# One matching point for three decades of field

A code computes the weak-field ionisation rate of ground-state hydrogen in a static field $F$ along $z$. It joins an inner function to a WKB barrier solution at $\eta_0$, a value of $\eta=r-z$. Choose the inner function and one fixed $\eta_0$ that keep the deviation from $w=(4/F)\,e^{-2/(3F)}$ below 0.01 for $F=10^{-6}$ to $10^{-3}$ a.u.

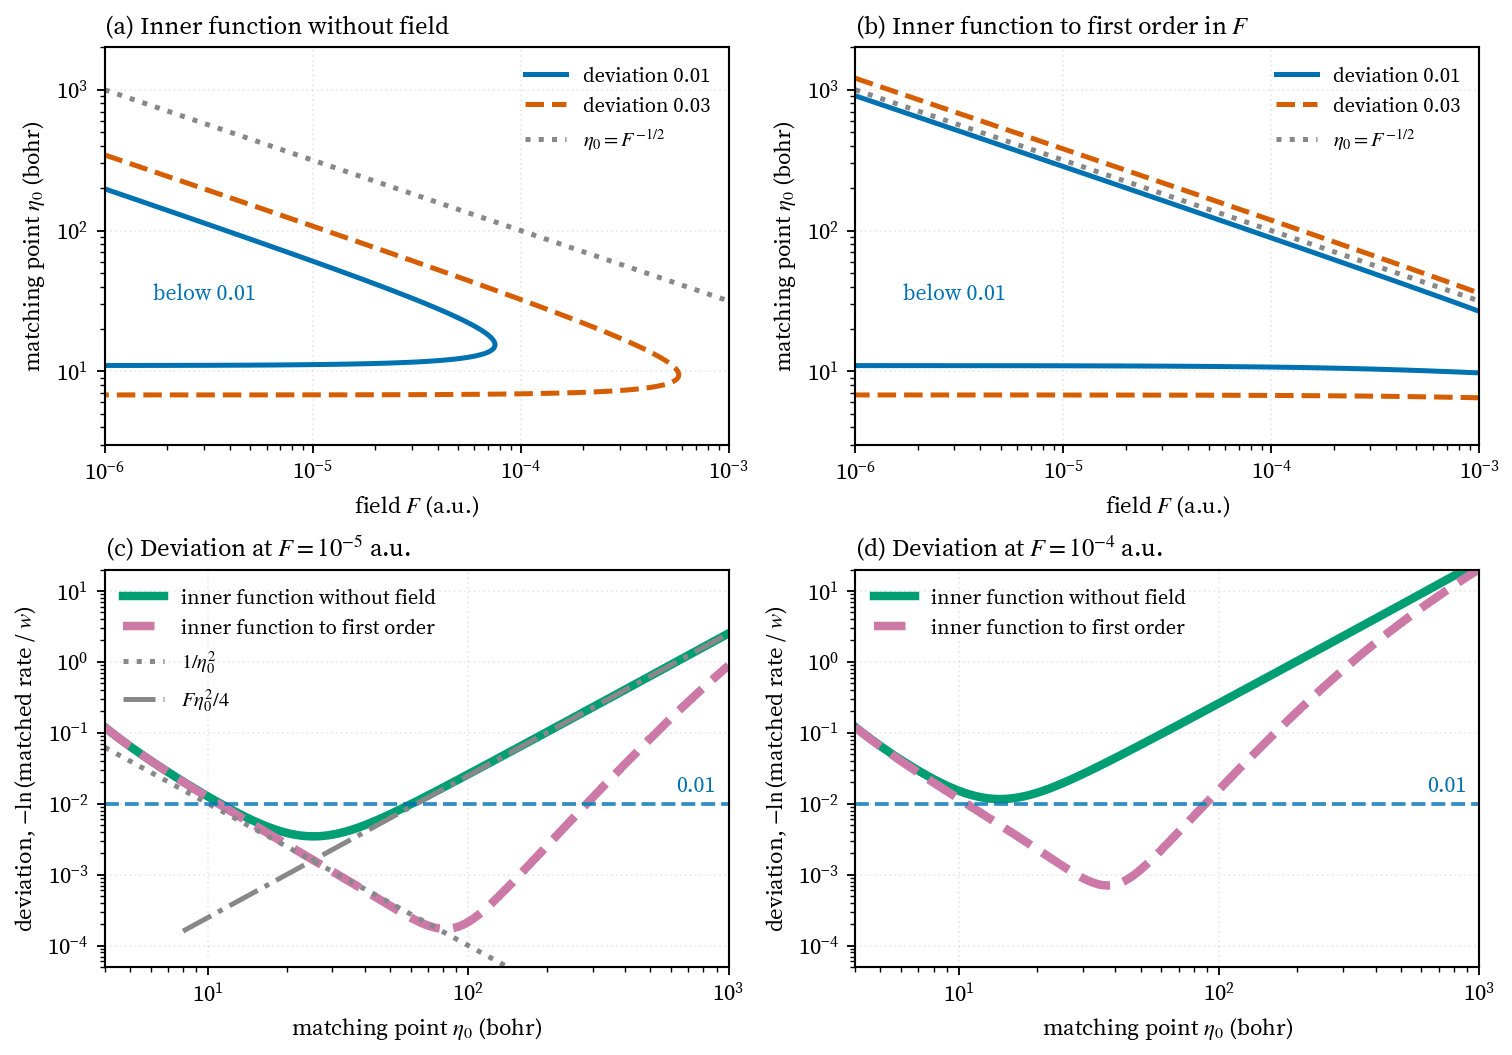

## Inner function

Without field, the two grey lines in (c) estimate the cost: $1/\eta_0^2+F\eta_0^2/4$. Its minimum over $\eta_0$ is $\sqrt F$, so a tolerance $\varepsilon$ requires roughly $F<\varepsilon^2$, here $10^{-4}$. The tip of the blue loop in (a) gives the stricter computed limit. Even $\varepsilon=0.03$ falls short of $10^{-3}$, as the orange tip confirms. Take the first-order function.

## Matching point

In (b), a fixed $\eta_0$ is a horizontal line that must stay between the blue curves. The lower curve is most restrictive at the left edge, the upper one at the right. Read both limits and take their geometric mean, for equal margins on the logarithmic axis:

**$\eta_0\approx17$ bohr.**

The tolerance concerns agreement with $w$, which at $F=10^{-3}$ itself exceeds the exact width by about 0.9%.